# Prediction: three traps in a host with half the band mass

An impurity with a repulsive on-site potential $U$ can lift a state out of the valence band and into the gap. The curves come from a model host with two semi-elliptic bands of fixed width, whose gap $E_g$ is varied.

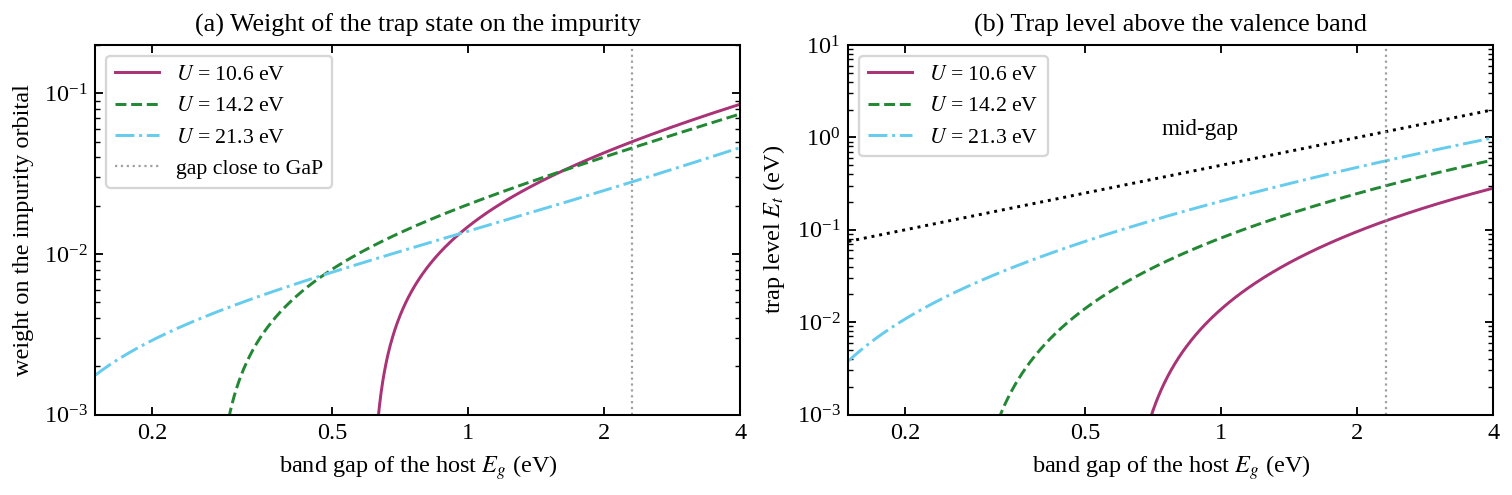

**The choice as drawn.** Suppose you want the trap state to have as much weight as possible on the impurity orbital. Follow the uppermost curve in panel (a) from left to right. It changes colour twice, so each of the three potentials is best over its own range of gaps: the strongest in narrow-gap hosts, the weakest in wide-gap ones. Two effects compete. A barely bound state spreads far into the host, while a strong repulsion pushes the state off the impurity.

**The change.** Make both bands twice as wide, keeping their shape and the lattice spacing. This halves the band-edge masses. The three values of $U$ stay as they are.

**The argument.** If bandwidths, gap and potential are all doubled, only the unit of energy has changed: the weight stays the same and the trap level $E_t$ doubles. The new curve for $U = 21.3$ eV must therefore be the present curve for half that potential, the solid magenta one, redrawn at twice the gap. On these logarithmic axes that is a rigid shift: to the right by a factor of 2 in panel (a), and both right and up by a factor of 2 in panel (b).

**Predicted figure.**

- **$U = 21.3$ eV** no longer reaches the left edge. It plunges as the magenta curve does now, but near $E_g = 1.25$ eV. At the dotted vertical line, read magenta at half that gap, about 1.16 eV: the weight is about 0.02, and the level, after doubling, is about 0.05 eV. Compare these with the light blue curve on the line today. The weight loses about a third, but the level drops by a factor of roughly ten. A deep trap has become a shallow one.
- **$U = 14.2$ eV** disappears. It now acts like 7.1 eV in the old host, which is just the threshold for binding at a gap of 2.31 eV. Its new onset is at twice that gap, 4.6 eV, beyond the right edge.
- **$U = 10.6$ eV** is weaker still, so it disappears too.

The mid-gap line stays put. Each panel keeps one trap curve, and the choice between three potentials is gone.

**Getting the choice back.** Use 21.3, 28.4 and 42.6 eV instead. The pattern of panel (a) should return with each colour change at twice the gap you read before. The potential that now wins in narrow-gap hosts, 21.3 eV, would then be the one that wins in wide-gap hosts. "Strong" has a meaning here only relative to the bandwidth.

Cost: the run behind this needed 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs.
